# The chirped sech pulse: two derivations of the Demkov–Kunike formula

## 1. Model and result

An atom has a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by $\hbar\omega_0$. A classical field of phase $\theta(t)$ couples them through the electric dipole:

$$H=\hbar\omega_0|e\rangle\langle e|+\hbar\Omega(t)\cos\theta(t)\,\big(|e\rangle\langle g|+|g\rangle\langle e|\big).$$

**Conventions.** Frequencies are angular. The Rabi frequency $\Omega$ is real. The detuning is atom minus field, $\Delta=\omega_0-\dot\theta$. The pulse is

$$\Omega(t)=\Omega_0\,\mathrm{sech}(t/T),\qquad \Delta(t)=D_0+B\tanh(t/T),\tag{1}$$

with $\Omega_0>0$, $T>0$ and real $D_0$, $B$. This corresponds to $\theta=\omega_ct-BT\ln\cosh(t/T)$ and $D_0=\omega_0-\omega_c$. The field frequency sweeps from $\omega_c+B$ to $\omega_c-B$ about the carrier $\omega_c$.

**Scaled variables.** Put

$$x=t/T,\quad \alpha=\Omega_0T,\quad \beta=BT,\quad \delta=D_0T,\quad s=\sqrt{\alpha^2-\beta^2},$$

$$w(x)=\alpha\,\mathrm{sech}\,x,\qquad \varphi(x)=\omega_0t-\theta=\delta x+\beta\ln\cosh x.$$

The number $s$ is real for $\alpha\ge|\beta|$ and imaginary otherwise. Either sign of the root may be taken. A prime means $d/dx$.

**Equations of motion.** Write $|\psi\rangle=a|g\rangle+b\,e^{-i\omega_0t}|e\rangle$. Make the rotating-wave approximation, that is, drop the terms in $e^{\pm i(\omega_0t+\theta)}$. The Schrödinger equation becomes

$$ia'=\tfrac12w\,e^{-i\varphi}b,\qquad ib'=\tfrac12w\,e^{i\varphi}a.\tag{2}$$

The column $c=(c_g,c_e)^{\mathsf T}$ with $c_g=ae^{i\varphi/2}$ and $c_e=be^{-i\varphi/2}$ carries the same populations and obeys

$$ic'=h(x)\,c,\qquad h=\tfrac12\big[\alpha\,\mathrm{sech}\,x\;\sigma_x-(\delta+\beta\tanh x)\,\sigma_z\big].\tag{3}$$

The Pauli matrices refer to the order $(g,e)$, so $\sigma_z=+1$ on $|g\rangle$.

Equations (2) conserve $|a|^2+|b|^2=1$. The vector $(a,b)$ therefore moves with speed $w/2$. This speed is integrable over the whole axis, so $a$ and $b$ have limits at both ends. Start with $a(-\infty)=1$, $b(-\infty)=0$, and call the final values $a_\infty$, $b_\infty$.

**Result.** The final excited population $P_e=|b_\infty|^2$ is

$$\boxed{P_e=\frac{\cosh(\pi BT)-\cos\!\big(\pi T\sqrt{\Omega_0^2-B^2}\big)}{\cosh(\pi D_0T)+\cosh(\pi BT)}}\tag{4}$$

For $\Omega_0<|B|$ the cosine equals $\cosh\big(\pi T\sqrt{B^2-\Omega_0^2}\big)$.

## 2. Route A: solve the equation in real time

Plan: reduce (2) to the hypergeometric equation, fix the solution at the start of the pulse, and evaluate it at the end.

### A1. Eliminate one amplitude

The first of equations (2) gives

$$b=\frac{2i}{w}\,e^{i\varphi}a'.\tag{5}$$

Insert this in the second. With $w'/w=-\tanh x$ and $\varphi'=\delta+\beta\tanh x$,

$$a''+\big[\tanh x+i(\delta+\beta\tanh x)\big]a'+\tfrac14\alpha^2\,\mathrm{sech}^2x\;a=0.\tag{6}$$

### A2. Map the time axis onto the unit interval

Let $z=\tfrac12(1+\tanh x)$. The pulse starts at $z=0$ and ends at $z=1$. Then

$$\tanh x=2z-1,\qquad \mathrm{sech}^2x=4z(1-z),\qquad z'=2z(1-z).$$

With a subscript $z$ for $d/dz$,

$$a'=2z(1-z)\,a_z,\qquad a''=4z(1-z)\big[z(1-z)\,a_{zz}+(1-2z)\,a_z\big].$$

Substitute in (6) and divide by $4z(1-z)$:

$$z(1-z)\,a_{zz}+\Big[\tfrac12+\tfrac i2(\delta-\beta)-(1-i\beta)z\Big]a_z+\tfrac14\alpha^2a=0.\tag{7}$$

### A3. Read off the parameters

The hypergeometric equation is

$$z(1-z)\,a_{zz}+\big[\nu-(\lambda+\mu+1)z\big]a_z-\lambda\mu\,a=0.$$

Comparison with (7) gives $\nu$ directly, together with $\lambda+\mu=-i\beta$ and $\lambda\mu=-\alpha^2/4$. Solve the quadratic and define $\kappa=\nu-\lambda-\mu$:

$$\lambda=\frac{s-i\beta}{2},\quad \mu=\frac{-s-i\beta}{2},\quad \nu=\frac{1+i(\delta-\beta)}{2},\quad \kappa=\frac{1+i(\delta+\beta)}{2}.\tag{8}$$

Thus $\nu$ carries the initial detuning and $\kappa$ the final one. Both have real part $\tfrac12$.

Let $F(p,q;r;z)$ be the Gauss series, regular at $z=0$ and equal to 1 there. Since $\nu$ is not an integer, the general solution on $0<z<1$ is

$$a=C_1F(\lambda,\mu;\nu;z)+C_2\,z^{1-\nu}F(\lambda-\nu+1,\mu-\nu+1;2-\nu;z).$$

### A4. Impose the initial state

The second term vanishes as $z\to0$, so $a(-\infty)=1$ gives $C_1=1$. The constant $C_2$ must come from the condition on $b$.

From $e^x=\sqrt{z/(1-z)}$ and $\cosh x=1/\big(2\sqrt{z(1-z)}\big)$,

$$e^{i\varphi}=2^{-i\beta}z^{i(\delta-\beta)/2}(1-z)^{-i(\delta+\beta)/2}.$$

Powers of the positive numbers $z$ and $1-z$ are defined with the real logarithm. Equation (5) becomes

$$b=\frac{2i}{\alpha}\,2^{-i\beta}z^{\nu}(1-z)^{1-\kappa}a_z.\tag{9}$$

Let $z\to0$ in (9).

- The first solution has bounded $a_z$. Since $|z^\nu|=z^{1/2}$, it contributes nothing to $b(-\infty)$.
- The second has $a_z\sim C_2(1-\nu)z^{-\nu}$. It contributes $(2i/\alpha)\,2^{-i\beta}(1-\nu)\,C_2$.

Hence $b(-\infty)=0$ requires $C_2=0$, and

$$a=F(\lambda,\mu;\nu;z).\tag{10}$$

### A5. Find the excited amplitude

Use the derivative rule and Euler's transformation, both valid for $|z|<1$:

$$\frac{d}{dz}F(p,q;r;z)=\frac{pq}{r}F(p+1,q+1;r+1;z),$$

$$F(p,q;r;z)=(1-z)^{r-p-q}F(r-p,r-q;r;z).$$

Applied in turn to (10), they give

$$a_z=-\frac{\alpha^2}{4\nu}(1-z)^{\kappa-1}F(\nu-\lambda,\nu-\mu;\nu+1;z).$$

The powers of $1-z$ cancel in (9):

$$b=-\frac{i\alpha}{2\nu}\,2^{-i\beta}z^\nu F(\nu-\lambda,\nu-\mu;\nu+1;z).\tag{11}$$

Equations (10) and (11) give the state at every time.

### A6. Go to the end of the pulse

Gauss's theorem states that

$$F(p,q;r;1)=\frac{\Gamma(r)\,\Gamma(r-p-q)}{\Gamma(r-p)\,\Gamma(r-q)},$$

provided $\mathrm{Re}(r-p-q)>0$ and $r$ is neither zero nor a negative integer. In (10), $r-p-q=\kappa$. In (11), $r-p-q=1-\kappa$. Both have real part $\tfrac12$, so the theorem applies to both. With $\Gamma(\nu+1)=\nu\Gamma(\nu)$,

$$a_\infty=\frac{\Gamma(\nu)\Gamma(\kappa)}{\Gamma(\nu-\lambda)\Gamma(\nu-\mu)},\qquad b_\infty=-\frac{i\alpha}{2}\,2^{-i\beta}\frac{\Gamma(\nu)\Gamma(1-\kappa)}{\Gamma(1+\lambda)\Gamma(1+\mu)}.\tag{12}$$

At a pole of a gamma function in a denominator the amplitude is zero.

### A7. Take the modulus

Use $\Gamma(u)^*=\Gamma(u^*)$ and two forms of the reflection formula:

$$\Gamma(\tfrac12+u)\Gamma(\tfrac12-u)=\frac{\pi}{\cos\pi u},\qquad \Gamma(1+u)\Gamma(1-u)=\frac{\pi u}{\sin\pi u}.$$

*Numerator.* By (8), $\nu^*=1-\nu$ and $\kappa^*=1-\kappa$. The first form gives

$$|\Gamma(\nu)\Gamma(1-\kappa)|^2=\frac{\pi^2}{\cosh\frac{\pi(\delta-\beta)}2\cosh\frac{\pi(\delta+\beta)}2}=\frac{2\pi^2}{\cosh\pi\delta+\cosh\pi\beta}.\tag{13}$$

*Denominator.* For real $s$, $\lambda^*=-\mu$ and $\mu^*=-\lambda$. For imaginary $s$, $\lambda^*=-\lambda$ and $\mu^*=-\mu$. In both cases conjugation turns the pair $\{\lambda,\mu\}$ into $\{-\lambda,-\mu\}$. The second form gives

$$\frac1{|\Gamma(1+\lambda)\Gamma(1+\mu)|^2}=\frac{\sin\pi\lambda\,\sin\pi\mu}{\pi^2\lambda\mu}=\frac{2(\cosh\pi\beta-\cos\pi s)}{\pi^2\alpha^2}.$$

The last step uses $2\sin\pi\lambda\sin\pi\mu=\cos\pi(\lambda-\mu)-\cos\pi(\lambda+\mu)$, with $\lambda-\mu=s$, $\lambda+\mu=-i\beta$ and $\lambda\mu=-\alpha^2/4$.

Multiply these two factors by $\alpha^2/4$:

$$P_e=\frac{\cosh\pi\beta-\cos\pi s}{\cosh\pi\delta+\cosh\pi\beta}.\tag{14}$$

This is (4).

### A8. Check the norm

The arguments $\nu-\lambda$ and $\nu-\mu$ equal $\tfrac12+\tfrac12(i\delta\mp s)$. The first reflection formula gives

$$\frac1{|\Gamma(\nu-\lambda)\Gamma(\nu-\mu)|^2}=\frac{\cos\frac{\pi(s+i\delta)}2\cos\frac{\pi(s-i\delta)}2}{\pi^2}=\frac{\cosh\pi\delta+\cos\pi s}{2\pi^2}.$$

Since $|\Gamma(\kappa)|=|\Gamma(1-\kappa)|$, equation (13) serves for $a_\infty$ too:

$$|a_\infty|^2=\frac{\cosh\pi\delta+\cos\pi s}{\cosh\pi\delta+\cosh\pi\beta}.$$

This and (14) add up to 1.

## 3. Route B: go round a pole in complex time

Plan: continue (3) to complex $x$ and compute the trace of the propagator round one closed loop in two ways. A large rectangle expresses the trace through $P_e$. A small circle expresses it through a residue. Equating the two gives $P_e$.

### B1. Propagators along paths

The matrix $h(x)$ is holomorphic apart from simple poles at the zeros of $\cosh x$, namely $x=i\pi(n+\tfrac12)$ with integer $n$. For a path that avoids the poles, define the propagator $W$ by $c(\text{end})=Wc(\text{start})$.

The existence and monodromy theorems for linear equations with holomorphic coefficients give three rules.

1. Propagators of successive paths multiply, with the later one on the left. Reversing a path inverts its propagator.
2. $W$ is unchanged when the path is deformed with fixed ends and without crossing a pole.
3. Moving the base point of a loop replaces $W$ by $KWK^{-1}$, where $K$ is the propagator between the two base points.

Consequently two loops that can be deformed into each other without crossing a pole have the same $\mathrm{tr}\,W$.

### B2. A symmetry under an imaginary shift

Under $x\to x+i\pi$ the function $\mathrm{sech}\,x$ changes sign and $\tanh x$ does not. Conjugation by $\sigma_z$ changes the sign of $\sigma_x$ and leaves $\sigma_z$ alone. Therefore

$$h(x+i\pi)=\sigma_z\,h(x)\,\sigma_z.\tag{15}$$

The evolution along the line $\mathrm{Im}\,x=\pi$ is the physical evolution conjugated by $\sigma_z$.

### B3. The four sides of a rectangle

Take $X>0$ and the counterclockwise loop

$$-X\;\to\;X\;\to\;X+i\pi\;\to\;-X+i\pi\;\to\;-X.$$

It encloses one pole, at $x=i\pi/2$.

**Bottom.** This is the physical propagator $U$ from $-X$ to $X$. On the real axis $h$ is Hermitian, so $U$ is unitary. Its rows and columns are unit vectors, which gives

$$|U_{eg}|^2=|U_{ge}|^2=P_X,\qquad |U_{gg}|^2=|U_{ee}|^2=1-P_X.$$

Here $P_X$ is the transition probability for the window $|x|\le X$. It tends to $P_e$ as $X\to\infty$.

**Top.** By (15), the propagator from $-X+i\pi$ to $X+i\pi$ is $\sigma_zU\sigma_z$. The loop runs the other way, so this side contributes $\sigma_zU^{-1}\sigma_z=\sigma_zU^\dagger\sigma_z$.

**Right and left.** On the lines $\mathrm{Re}\,x=\pm X$ one has $|\cosh x|\ge\sinh X$. Hence

$$|\mathrm{sech}\,x|\le\frac1{\sinh X},\qquad |\tanh x\mp1|\le\frac{e^{-X}}{\sinh X}.$$

Uniformly along these sides, $h$ tends to the constant diagonal matrices

$$h_\pm=-\tfrac12(\delta\pm\beta)\,\sigma_z.$$

A constant $h$ acting over a displacement $\ell$ has the propagator $e^{-ih\ell}$. The right side has $\ell=i\pi$ and the left side has $\ell=-i\pi$. Both have fixed length, so their propagators differ by $O(e^{-X})$ from

$$V_+=e^{\pi h_+}=e^{-\pi(\delta+\beta)\sigma_z/2},\qquad V_-=e^{-\pi h_-}=e^{\pi(\delta-\beta)\sigma_z/2}.$$

**Whole loop.** Multiply the sides in order. The entries of $U$ are bounded by 1, so the error stays of the same order:

$$M=V_-\,\sigma_zU^\dagger\sigma_z\,V_+\,U+O(e^{-X}).\tag{16}$$

### B4. The trace on the rectangle

The matrices $V_-\sigma_z$ and $\sigma_zV_+$ are diagonal. The trace of (16) therefore contains $U$ through squared moduli:

$$\mathrm{tr}\,M=\sum_{j,k}(V_-\sigma_z)_{jj}\,(\sigma_zV_+)_{kk}\,|U_{kj}|^2+O(e^{-X}).$$

The four terms are as follows.

| $j$ | $k$ | Product of diagonal entries | Probability |
|---|---|---|---|
| $g$ | $g$ | $e^{-\pi\beta}$ | $1-P_X$ |
| $e$ | $e$ | $e^{\pi\beta}$ | $1-P_X$ |
| $g$ | $e$ | $-e^{\pi\delta}$ | $P_X$ |
| $e$ | $g$ | $-e^{-\pi\delta}$ | $P_X$ |

The phases of $U$ have dropped out. By B1 the trace does not depend on $X$, so let $X\to\infty$:

$$\mathrm{tr}\,M=2(1-P_e)\cosh\pi\beta-2P_e\cosh\pi\delta.\tag{17}$$

### B5. The trace on a small circle

Put $x=i\pi/2+y$. Then $\cosh x=i\sinh y$ and $\sinh x=i\cosh y$, so

$$\mathrm{sech}\,x=-\frac iy+O(y),\qquad \tanh x=\frac1y+O(y).$$

Near the pole, (3) reads

$$\frac{dc}{dy}=\Big[\frac Ry+O(1)\Big]c,\qquad R=\tfrac12(-\alpha\sigma_x+i\beta\sigma_z).\tag{18}$$

The static detuning $\delta$ is in the regular part and does not enter $R$.

Shrink the rectangle to the circle $y=\eta e^{i\vartheta}$, with $0\le\vartheta\le2\pi$. Since $dy=iy\,d\vartheta$,

$$\frac{dc}{d\vartheta}=\big[iR+O(\eta)\big]c.$$

The error is uniform on an interval of fixed length. The propagator round the circle thus tends to $e^{2\pi iR}$ as $\eta\to0$. Its trace does not depend on $\eta$, so it equals $\mathrm{tr}\,e^{2\pi iR}$ for every small circle.

Because $\sigma_x$ and $\sigma_z$ anticommute,

$$R^2=\tfrac14(\alpha^2-\beta^2)\,\mathbb 1=\tfrac14s^2\,\mathbb 1.$$

Sum the even and odd terms of the exponential series separately:

$$e^{2\pi iR}=\cos(\pi s)\,\mathbb 1+\frac{2i\sin\pi s}{s}\,R.$$

At $s=0$ this is read as $\mathbb 1+2\pi iR$. The matrix $R$ is traceless, so for real, imaginary or vanishing $s$,

$$\mathrm{tr}\,M=2\cos\pi s.\tag{19}$$

### B6. Equate the traces

Equations (17) and (19) give

$$(1-P_e)\cosh\pi\beta-P_e\cosh\pi\delta=\cos\pi s.$$

This is linear in $P_e$, and $\cosh\pi\delta+\cosh\pi\beta$ is positive. Therefore

$$P_e=\frac{\cosh\pi\beta-\cos\pi s}{\cosh\pi\delta+\cosh\pi\beta},$$

which is (4) again.

## 4. What each route assumes

### Premises of both

1. There are two levels, coupled by a prescribed classical field.
2. The rotating-wave approximation is made, on the premise $\Omega_0,|B|,|D_0|,1/T\ll\omega_c$.
3. There is no decay or dephasing during the pulse.
4. The amplitude and the chirp have the forms (1), with the same $T$ and the same centre.
5. The atom starts in $|g\rangle$, and the pulse runs from $t=-\infty$ to $t=+\infty$.

Neither route expands in $\alpha$, $\beta$ or $\delta$. No adiabatic or weak-field condition enters.

Premise 5 can be relaxed with a bound. Cut the pulse off outside $|x|\le X$. Each omitted tail moves the vector $(a,b)$ by at most

$$\int_X^\infty\tfrac12w\,dx=\alpha\arctan e^{-X}\le\alpha e^{-X}.$$

The unitary evolution between the tails preserves distances. The final amplitude thus changes by at most $2\alpha e^{-X}$. Amplitudes have modulus at most 1, so

$$|P_X-P_e|\le4\alpha e^{-X}.\tag{20}$$

### Route A

- **A coupling without zeros.** Equation (5) divides by $w$. This requires $\alpha\ne0$. At $\alpha=0$ there is no transition, and (14) also gives zero.
- **Hypergeometric form.** Under $z(x)$ the coefficients must become those of (7), with regular singular points at $0$, $1$ and $\infty$. Premise 4 enters here.
- **Conditions on the parameters.** A non-integer $\nu$ gives the two solutions of A3. The condition $0<\mathrm{Re}\,\kappa<1$ lets Gauss's theorem act on both amplitudes. Real $\delta$ and $\beta$ ensure both.
- **Special-function identities.** The route takes Euler's transformation, Gauss's theorem and the reflection formula as known.

The route stays on the real time axis. It computes the two populations separately, so conservation of the norm is a check on it. It yields the state at all times, including the phases in (12).

### Route B

- **One simple pole.** The matrix $h$ must continue into the strip $0\le\mathrm{Im}\,x\le\pi$ with a single simple pole. The loop then shrinks to one circle, whose trace is fixed by the residue.
- **The shift symmetry (15).** It ties the top side to the bottom side. Without it the top side would be a second unknown matrix.
- **Diagonal limits.** As $\mathrm{Re}\,x\to\pm\infty$, $h$ must tend to constant diagonal matrices, uniformly across the strip.
- **Unitarity on the real axis.** It turns $U^{-1}$ into $U^\dagger$ and reduces the four squared moduli to one unknown.

The route uses no solution of the differential equation. It yields $P_e$ but no phase, because the phases cancel in B4.

With the pole at $i\pi/2$, the first three conditions force the shapes (1). Take any coupling and detuning that satisfy them. Subtract the multiples of $\mathrm{sech}\,x$ and $\tanh x$ that have the same residues. The remainders are entire, have period $2\pi i$ and are bounded. By Liouville's theorem they are constant. The coupling vanishes at infinity, so its constant is zero. The constant in the detuning is $\delta$. Route B therefore covers the same family of pulses as route A.

### Where the routes meet

They share the equations of Section 1 and no later step. The map $z(x)$ sends the pole $x=i\pi/2$ to $z=\infty$, where the exponents of (7) are $\lambda$ and $\mu$. Their difference is $s$. The eigenvalues $\pm s/2$ of $R$ have the same difference. In both routes the term $\cos\pi s$ comes from this point.

## 5. Special cases

**No chirp (Rosen–Zener).** For $B=0$, $s=\alpha$. The half-angle formulas turn (4) into

$$P_e=\sin^2\frac{\pi\Omega_0T}{2}\;\mathrm{sech}^2\frac{\pi D_0T}{2}.\tag{21}$$

The pulse area is $\int\Omega\,dt=\pi\Omega_0T$. A resonant pulse with $\Omega_0T=1$ is a $\pi$ pulse and inverts the atom.

**Symmetric sweep (Allen–Eberly).** For $D_0=0$, equation (14) gives $1-P_e=(1+\cos\pi s)/(1+\cosh\pi\beta)$. Hence

$$P_e=1-\cos^2\!\Big(\frac{\pi T}{2}\sqrt{\Omega_0^2-B^2}\Big)\,\mathrm{sech}^2\frac{\pi BT}{2}.\tag{22}$$

For $\Omega_0\ge|B|$ the ground population is at most $\mathrm{sech}^2(\pi\beta/2)$, whatever the area. It vanishes when $s$ is an odd integer. For $\Omega_0<|B|$,

$$1-P_e=\frac{\cosh^2(\pi|s|/2)}{\cosh^2(\pi\beta/2)},\qquad |s|=\sqrt{\beta^2-\alpha^2},\tag{23}$$

which falls monotonically as $\Omega_0$ grows.

**Line shape.** The numerator of (14) does not contain $\delta$, so

$$P_e(\delta)=P_e(0)\,\frac{1+\cosh\pi\beta}{\cosh\pi\delta+\cosh\pi\beta}.\tag{24}$$

The Rabi frequency sets the height of the profile and leaves its shape unchanged. The half-maximum points lie at $\cosh\pi\delta=2+\cosh\pi\beta$. For $|\beta|\to\infty$ they approach $|\delta|=|\beta|$, the ends of the sweep.

## 6. Rephasing pulses for a model dopant line

Consider a model ensemble of erbium-like dopant centres in a semiconductor crystal. Each centre is a two-level atom with its own static $D_0$. Assume that all centres see the same field and that nothing relaxes during the sequence. Assume also that the pulses do not overlap, so that each acts through its full amplitudes (12).

### Action on a coherence

If $(a,b)$ solves (2), so does $(-b^*,a^*)$. One pulse therefore acts as

$$S=\begin{pmatrix}a_\infty&-b_\infty^*\\ b_\infty&a_\infty^*\end{pmatrix}.$$

Under $\rho\to S\rho S^\dagger$, the coherence in the interaction picture becomes

$$\rho_{eg}\to a_\infty^{*2}\rho_{eg}-b_\infty^2\rho_{ge}+a_\infty^*b_\infty(\rho_{gg}-\rho_{ee}).$$

The term $-b_\infty^2\rho_{ge}$ is the conjugated, or rephasing, part. Its coefficient has modulus $P_e$.

Centre the envelope and chirp at $t_k$, keeping the same carrier. This adds $D_0t_k$ to $\varphi$ and multiplies $b_\infty$ by $e^{iD_0t_k}$. In the frame of the carrier the coherence is $e^{-iD_0t}\rho_{eg}$.

Prepare a coherence at $t=0$ with the same phase at all centres. After one pulse at $t_1$, its rephasing part is

$$-b_\infty^2\,e^{-iD_0(t-2t_1)}\rho_{ge}(0).$$

The free precession cancels at $t=2t_1$, but the phase of $b_\infty^2$ remains. Define the odd function $G(u)=\mathrm{Im}\ln\Gamma(\tfrac12+iu)$, continuous with $G(0)=0$. By (12), that phase relative to line centre is

$$\chi(\delta)=4G\Big(\frac\beta2\Big)-2G\Big(\frac{\beta-\delta}2\Big)-2G\Big(\frac{\beta+\delta}2\Big).\tag{25}$$

A second, identical pulse at $t_2$ conjugates the coherence again. The twice-conjugated part is

$$(-b_\infty^2)(-b_\infty^2)^*\,e^{-iD_0[t-2(t_2-t_1)]}\rho_{eg}(0)=P_e^2\,e^{-iD_0[t-2(t_2-t_1)]}\rho_{eg}(0).$$

The phase $\chi$ cancels. An echo forms at $t=2(t_2-t_1)$, provided this time lies after the second pulse. Each centre contributes with the weight $P_e^2$. The one-pulse echo thus needs the phase from route A, while either route gives the weight for the pair.

### Numbers

Take a carrier of vacuum wavelength 1536 nm, so that $\omega_c/2\pi$ is 195 THz. Assume $T$ = 500 ns, $B/2\pi$ = 4 MHz and $\Omega_0/2\pi$ = 2 MHz. The results below belong to this model. The scaled parameters are $\alpha$ = 6.28 and $\beta$ = 12.6, so $s$ is imaginary. The ratio $B/\omega_c$ of premise 2 is 2.0 × 10⁻⁸.

For comparison, take an unchirped sech $\pi$ pulse with the same $\Omega_0$. Its time constant is $1/\Omega_0$ = 79.6 ns. Equations (4), (21) and (25) give:

| $D_0/2\pi$ (MHz) | $P_e$, chirped | $P_e^2$, chirped | $\chi$ (rad) | $P_e$, unchirped |
|---|---|---|---|---|
| 0 | 0.995 | 0.990 | 0 | 1 |
| 2 | 0.995 | 0.990 | -3.30 | 0.159 |
| 3.5 | 0.988 | 0.976 | -11.64 | 0.0162 |
| 4 | 0.497 | 0.247 | -17.40 | 0.00744 |
| 4.5 | 0.00710 | 5.05 × 10⁻⁵ | -23.26 | 0.00340 |

- **Bandwidth.** By (24), the full width at half maximum in $D_0/2\pi$ is 8 MHz with the chirp. For the unchirped pulse it is 2.24 MHz.
- **Phase.** At 2 MHz the transfer is 0.995, yet $\cos\chi<0$. At $t=2t_1$ these centres oppose the contribution of line centre. In the echo of the pair they add to it.
- **Field errors.** Lower or raise $\Omega_0$ by 20 %. At line centre the chirped pulse then gives $P_e$ = 0.9630 or 0.9996. The unchirped pulse gives 0.9045 in both cases.
- **Required field.** By (23), a ground population of 0.01 at line centre is reached at $\Omega_0/2\pi$ = 1.87 MHz.
- **Finite duration.** By (20), cutting the chirped pulse off at $|t|/T$ = 10 changes $P_e$ by at most 0.0011 at any detuning.

The chirped pulse and the unchirped $\pi$ pulse are compared at the same $\Omega_0/2\pi$ = 2 MHz, for $D_0\ge0$ only, since the profiles are even in $D_0$. With $T$ = 500 ns and $B/2\pi$ = 4 MHz, the transfer $P_e$ and the echo weight $P_e^2$ of the pair stay close to 1 almost up to the end of the sweep, $D_0=B$, and then drop steeply. The unchirped pulse inverts line centre fully, but its transfer has fallen to one half already at $D_0/2\pi$ = 1.12 MHz.

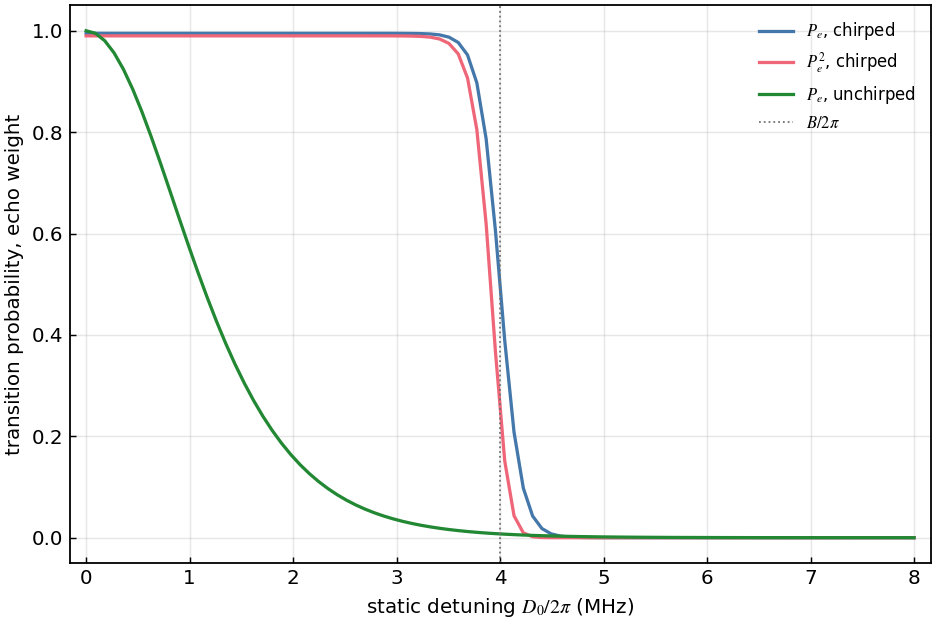

